\paragraph{What ``gray'' and ``black'' presuppose.}
A laterally infinite film fills $0<x<L$ and carries a steady heat flux $j$ without internal sources. Its phonons are gray: they share one speed $v$ and one mean free path $\Lambda$. Their heat capacity per volume is $C$. The transport is linearised about a temperature $T_0$, so that $C$, $v$ and $\Lambda$ are constants. Put $\tau=x/\Lambda$ and $b=L/\Lambda$, and let $\mu$ be the cosine between the direction of flight and the $x$ axis. The directional temperature $\theta(\tau,\mu)$ is defined by writing the excess energy per volume and solid angle as $C(\theta-T_0)/4\pi$. Collisions conserve energy and relax $\theta$ towards its angular mean, the local temperature $T$:
\begin{equation}\label{eq:bte}
\mu\frac{\partial\theta}{\partial\tau}=T-\theta,\qquad
T=\frac12\int_{-1}^{1}\theta\,d\mu,\qquad
j=\frac{Cv}{2}\int_{-1}^{1}\mu\,\theta\,d\mu .
\end{equation}
The angular mean of the first equation shows that $j$ is independent of $\tau$. A black contact absorbs every phonon that reaches it and emits an equilibrium distribution: $\theta(0,\mu)=T_h$ for $\mu>0$ and $\theta(b,\mu)=T_c$ for $\mu<0$. The resistance of unit area is $R=(T_h-T_c)/j$, and the effective conductivity is $k_{\rm eff}=L/R$.

\paragraph{Why a straight profile is not enough.}
For any constant $g$, the function $\theta=\text{const}-g(\tau-\mu)$ solves \eqref{eq:bte} and obeys Fourier's law,
\begin{equation}\label{eq:k}
j=\frac{Cv\,g}{3}=-k\frac{dT}{dx},\qquad k=\frac{Cv\Lambda}{3}.
\end{equation}
For $g\neq0$ it depends on $\mu$, so it cannot match the isotropic emission of a contact. To find the boundary layer that repairs this, take the half-space $\tau>0$ and write $\theta=T_h-g\psi$. Then $\psi$ solves the transport equation with $\psi(0,\mu)=0$ for $\mu>0$. Milne's problem asks for the solution whose angular mean is
\begin{equation}
\phi(\tau)=\tau+q(\tau)
\end{equation}
with bounded $q$. The limit of $q$ at large $\tau$ is called $q_\infty$.

\paragraph{How the half-space is solved.}
Let $\hat\phi(s)=\int_0^\infty e^{-s\tau}\phi\,d\tau$. The transformed transport equation reads $(1+\mu s)\hat\psi=\hat\phi+\mu\psi(0,\mu)$. Dividing by $1+\mu s$ and averaging over $\mu$ gives
\begin{equation}\label{eq:wh}
D(s)\hat\phi(s)=G(s),\qquad
D(s)=1-\frac{\operatorname{artanh}s}{s},\qquad
G(s)=-\frac12\int_0^1\frac{\mu\,\psi(0,-\mu)}{1-\mu s}\,d\mu .
\end{equation}
Both $\hat\phi$ and $G$ are unknown, but $\hat\phi$ is analytic for $\operatorname{Re}s>0$ and $G$ for $\operatorname{Re}s<1$. Remove the double zero of $D$ at the origin by defining
\begin{equation}
W(s)=\frac{s^2-1}{s^2}D(s)=(1-s^2)\int_0^1\frac{\mu^2\,d\mu}{1-\mu^2s^2}.
\end{equation}
The last integral is positive for real $s^2<1$, and otherwise its imaginary part has the sign of $\operatorname{Im}s^2$. Hence $W$ has no zero in the plane cut along the real axis at $|s|\ge1$. It is even, equals $1/3$ at the origin and tends to 1 at infinity. The Wiener--Hopf factorisation therefore applies: $W(s)=W_+(s)W_+(-s)$, where $W_+$ is analytic and free of zeros for $\operatorname{Re}s>-1$, tends to 1 at infinity, and is given for $\operatorname{Re}s>0$ by
\begin{equation}\label{eq:wplus}
\ln W_+(s)=\frac{s}{\pi}\int_0^\infty\frac{\ln W(it)}{s^2+t^2}\,dt,\qquad
W(it)=\frac{1+t^2}{t^2}\left(1-\frac{\arctan t}{t}\right).
\end{equation}
Equation \eqref{eq:wh} becomes
\begin{equation}
\frac{s^2W_+(s)\hat\phi(s)}{s+1}=\frac{(s-1)G(s)}{W_+(-s)} .
\end{equation}
The two sides are analytic in overlapping half-planes, and both stay bounded because $\hat\phi$ and $G$ fall off as $1/s$. By Liouville's theorem they equal a constant. The condition $\hat\phi\to1/s^2$ at small $s$ fixes it as $W_+(0)=1/\sqrt3$, so
\begin{equation}\label{eq:phi}
\hat\phi(s)=\frac{1+s}{\sqrt3\,s^2\,W_+(s)} .
\end{equation}

\paragraph{There are two temperature jumps.}
At large $s$, \eqref{eq:phi} gives $s\hat\phi\to q(0)=1/\sqrt3=0.5774$. At small $s$ it gives $\hat\phi=1/s^2+q_\infty/s+\dots$ with $q_\infty=1-(\ln W_+)'(0)$. To take this derivative, split $\ln W=\ln(3W)-\ln3$ in \eqref{eq:wplus}; the second part contributes a constant. The substitution $t=\tan y$ and an integration by parts then give
\begin{equation}\label{eq:qinf}
q_\infty=1-\frac1\pi\int_0^\infty\frac{\ln[3W(it)]}{t^2}\,dt
=\frac1\pi\int_0^{\pi/2}\left(\frac{3}{\sin^2y}-\frac{1}{1-y\cot y}\right)dy
=0.7104.
\end{equation}
The profile is $T=T_h-g[\tau+q(\tau)]$ with $g=j\Lambda/k$. The film at the wall is thus colder than the contact by $g/\sqrt3$. The straight interior profile, continued to the wall, lies below $T_h$ by the larger amount $gq_\infty$. It reaches $T_h$ a distance $q_\infty\Lambda$ behind the wall, and this distance is the extrapolation length.

The two jumps can be read from the profile $(T-T_h)/g=-[\tau+q(\tau)]$, plotted with the contact at $\tau<0$ and with $q$ computed numerically from four directions of flight in each hemisphere. The temperature drops by $0.5774\,g$ at the wall and then approaches the straight interior profile from above. That line, continued outwards, lies $0.7104\,g$ below $T_h$ at the wall and meets the contact temperature at $\tau=-q_\infty$.

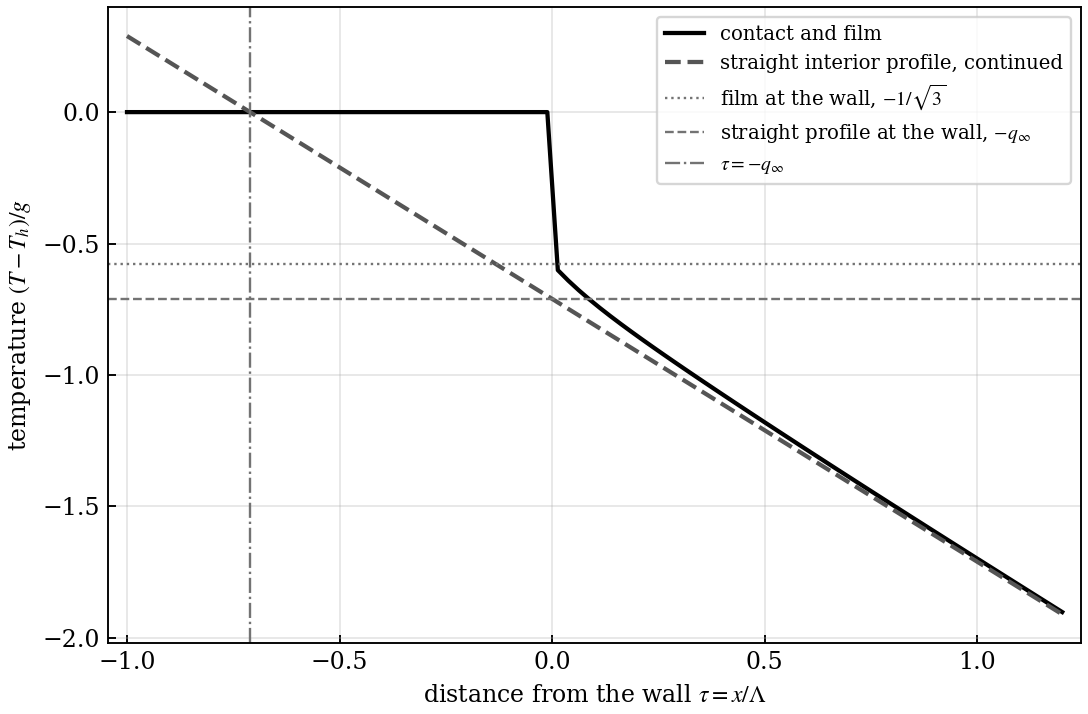

\paragraph{How fast the boundary layer dies out.}
In the left half-plane, \eqref{eq:phi} continues as $\hat\phi=W_+(-s)/[\sqrt3\,(s-1)D(s)]$. Its singularities are the pole at the origin and the cut $s=-p$, $p\ge1$, on whose upper side $D=1-p^{-1}\operatorname{artanh}(1/p)+i\pi/(2p)$. Folding the inversion contour around the cut gives
\begin{equation}\label{eq:cut}
q_\infty-q(\tau)=\frac{1}{2\sqrt3}\int_1^\infty\frac{W_+(p)\,e^{-p\tau}}{p(1+p)\,|D|^2}\,dp .
\end{equation}
The integrand is positive and $e^{-p\tau}\le e^{-\tau}$. Comparison with the value at $\tau=0$ yields
\begin{equation}\label{eq:layer}
0<q_\infty-q(\tau)\le\left(q_\infty-\frac{1}{\sqrt3}\right)e^{-\tau}.
\end{equation}

\paragraph{Why two half-spaces may be joined.}
The remainder $r=\psi-(\tau+q_\infty-\mu)$ solves the transport equation and carries no flux. For $\mu>0$, integration along a ray that travels towards the wall gives
\begin{equation}
\varepsilon(\mu)\equiv-r(b,-\mu)=\int_0^\infty\left[q_\infty-q(b+\mu t)\right]e^{-t}\,dt ,
\end{equation}
which is positive and obeys the bound \eqref{eq:layer} with $\tau=b$. Now form
\begin{equation}
\Psi(\tau,\mu)=\psi(\tau,\mu)-r(b-\tau,-\mu).
\end{equation}
This is a solution in the film with the same flux as $\psi$. Since $r(0,\mu)=\mu-q_\infty$ for $\mu>0$, its incoming values are $\varepsilon(|\mu|)$ at $\tau=0$ and $b+2q_\infty-\varepsilon(|\mu|)$ at $\tau=b$.

A non-negative input produces a non-negative solution, because every term of the expansion in the number of collisions is non-negative. The input $\varepsilon(\mu)$ on one face therefore transmits the same flux as some isotropic input $\bar\varepsilon$ between its least and greatest values. By mirror symmetry the same $\bar\varepsilon$ serves for the other face. So the flux $j=kg/\Lambda$ belongs to black contacts with $T_h-T_c=g(b+2q_\infty-\eta)$, where $\eta=2\bar\varepsilon$:
\begin{equation}\label{eq:R}
R=\frac{L+(2q_\infty-\eta)\Lambda}{k},\qquad
0<\eta\le2\left(q_\infty-\frac{1}{\sqrt3}\right)e^{-L/\Lambda}.
\end{equation}
For $L\gg\Lambda$, dropping the exponentially small $\eta$ leaves
\begin{equation}\label{eq:keff}
\frac{k_{\rm eff}}{k}=\frac{1}{1+2q_\infty\Lambda/L},\qquad 2q_\infty=1.4209.
\end{equation}
The same positivity bounds the difference between $\Psi$ and the solution for black contacts by its incoming values. Up to terms of order $e^{-b}$, the two jumps at each contact are then the fractions $q(0)/(b+2q_\infty)$ and $q_\infty/(b+2q_\infty)$ of $T_h-T_c$.

\paragraph{What the intercept measures.}
Without $\eta$, the resistance is a straight line in the thickness:
\begin{equation}\label{eq:line}
R=R_0+\beta L,\qquad \beta=\frac1k,\qquad
R_0=\frac{2q_\infty\Lambda}{k}=\frac{6q_\infty}{Cv}.
\end{equation}
The mean free path cancels from $R_0$. The slope measures $k$, the intercept measures the product $Cv$, and their ratio $\ell=R_0/\beta=2q_\infty\Lambda$ measures $\Lambda$.

The intercept differs from the resistance of a very thin film. For $b\to0$, $\theta$ equals $T_h$ for $\mu>0$ and $T_c$ for $\mu<0$, so \eqref{eq:bte} gives the ballistic value $R_b=4/(Cv)$. Hence $R_0/R_b=3q_\infty/2=1.066$. Adding $R_b$ to $L/k$ amounts to replacing $q_\infty$ by $2/3$.

\paragraph{Reading the parameters from data.}
Consider a sapphire plate of 1 mm at $T_0=30$ K and three thicker plates of the same material. They are modelled as gray films between black contacts, with common but unknown $C$, $v$ and $\Lambda$. The following values are made for the exercise, so the parameters inferred from them belong to this model and are not measured properties of sapphire.

\begin{center}
\begin{tabular}{lcccc}
$L_i$ (mm) & 1 & 2 & 3 & 4 \\
$R_i$ (mm$^2$\,K/W) & 0.302 & 0.531 & 0.769 & 1.002
\end{tabular}
\end{center}

Each $R_i$ has an independent error of standard deviation $\sigma=0.003$ mm$^2$\,K/W. The thicknesses and $T_0$ are taken as free of error. With $N=4$ and bars for means over the plates, least squares gives
\begin{equation}\label{eq:fit}
\beta=\frac1S\sum_i(L_i-\bar L)R_i,\qquad
R_0=\bar R-\beta\bar L,\qquad
S=\sum_i(L_i-\bar L)^2 .
\end{equation}
The results are $\beta=0.2338$ mm\,K/W and $R_0=0.0665$ mm$^2$\,K/W. The squared residuals sum to $1.5\,\sigma^2$, against an expectation of $(N-2)\sigma^2=2\sigma^2$. The parameters follow from $k=1/\beta$, $Cv=6q_\infty/R_0$ and $\Lambda=\ell/(2q_\infty)$, with $\ell=0.284$ mm.

\paragraph{How the errors carry through.}
Both $\bar R$ and $\beta$ are linear in the data, with variances $\sigma^2/N$ and $\sigma^2/S$. Their covariance is proportional to $\sum_i(L_i-\bar L)$ and so vanishes. To first order in the errors,
\begin{equation}
\delta R_0=\delta\bar R-\bar L\,\delta\beta,\qquad
\delta\ell=\frac{\delta\bar R-(\bar L+\ell)\,\delta\beta}{\beta}.
\end{equation}
Adding the variances of the uncorrelated parts gives
\begin{equation}\label{eq:err}
\frac{\sigma_k}{k}=\frac{\sigma}{\beta\sqrt S},\qquad
\frac{\sigma_{Cv}}{Cv}=\frac{\sigma}{R_0}\sqrt{\frac1N+\frac{\bar L^2}{S}},\qquad
\frac{\sigma_\Lambda}{\Lambda}=\frac{\sigma}{R_0}\sqrt{\frac1N+\frac{(\bar L+\ell)^2}{S}} .
\end{equation}
These relative errors are 0.57\,\%, 5.5\,\% and 6.1\,\%, and the inferred values are
\begin{align}
k&=(4277\pm25)\ \mathrm{W/(m\,K)},\\
Cv&=(64.1\pm3.5)\ \mathrm{W/(mm^2\,K)},\\
\Lambda&=(0.200\pm0.012)\ \mathrm{mm}.
\end{align}
The relative error of $\Lambda$ exceeds the quadrature sum of the other two. The reason is that a slope that comes out too high pulls the intercept down, and both changes lower $\ell$. The correlation coefficient of $R_0$ and $\beta$ is $-\bar L/\sqrt{\bar L^2+S/N}=-0.91$.

\paragraph{Whether the thinnest plate counts as thick.}
At the fitted parameters the plate of 1 mm has $b=5.0$, and \eqref{eq:R} bounds $\eta$ by 0.0018. The omitted resistance $\eta\Lambda/k$ is then at most $0.028\,\sigma$, and the bound is smaller for the other plates, so the straight-line fit is consistent with its premise. For this plate \eqref{eq:keff} gives $k_{\rm eff}/k=L/(L+\ell)=0.779\pm0.010$, the error being $L\sigma_\ell/(L+\ell)^2$ with $\sigma_\ell=2q_\infty\sigma_\Lambda$. At each contact the jump at the wall takes 9.0\,\% of $T_h-T_c$, and the extrapolated jump takes 11.1\,\%.

\paragraph{Separating $C$ from $v$ needs a further premise.}
Equation \eqref{eq:bte} contains $C$ and $v$ through their product. Assume in addition a Debye spectrum of three branches with speed $v$ and cutoff temperature $\Theta$:
\begin{equation}
C=\frac{3k_B}{2\pi^2}\left(\frac{k_BT_0}{\hbar v}\right)^3\int_0^{\Theta/T_0}\frac{z^4\,dz}{4\sinh^2(z/2)}
\;\longrightarrow\;\frac{2\pi^2k_B^4T_0^3}{5\hbar^3v^3}\qquad(\Theta/T_0\to\infty).
\end{equation}
With the compiled Debye temperature of sapphire, $\Theta=1047$ K (listed by Wikipedia), taking the limit changes the integral by 0.045 parts per billion. Combining the limit with \eqref{eq:line} gives
\begin{equation}
v=\left(\frac{\pi^2k_B^4T_0^3R_0}{15\,q_\infty\hbar^3}\right)^{1/2}.
\end{equation}
Since $v\propto R_0^{1/2}$ and $C\propto R_0^{-3/2}$, their relative errors are $1/2$ and $3/2$ times that of $Cv$. The model thus has $v=(7.18\pm0.20)$ km/s and $C=(8.9\pm0.7)$ kJ/(m$^3$\,K).

\paragraph{Errors that leave the line straight.}
A common calibration factor in all $R_i$ multiplies $R_0$ and $\beta$ alike. It divides the inferred $k$ and $Cv$ by that factor and leaves $\Lambda$ unchanged. A series resistance $R_p$ common to all plates leaves $k$ and the residuals unchanged, but raises the inferred $\Lambda$ by the fraction $R_p/R_0$. This bias equals the statistical error of $\Lambda$ at $R_p=0.0040$ mm$^2$\,K/W. A wrong constant in $\ell=2q_\infty\Lambda$ also leaves the residuals unchanged. The value $2/3$ in place of $q_\infty$ raises the inferred $\Lambda$ by 6.6\,\%, and the wall value $1/\sqrt3$ raises it by 23\,\%.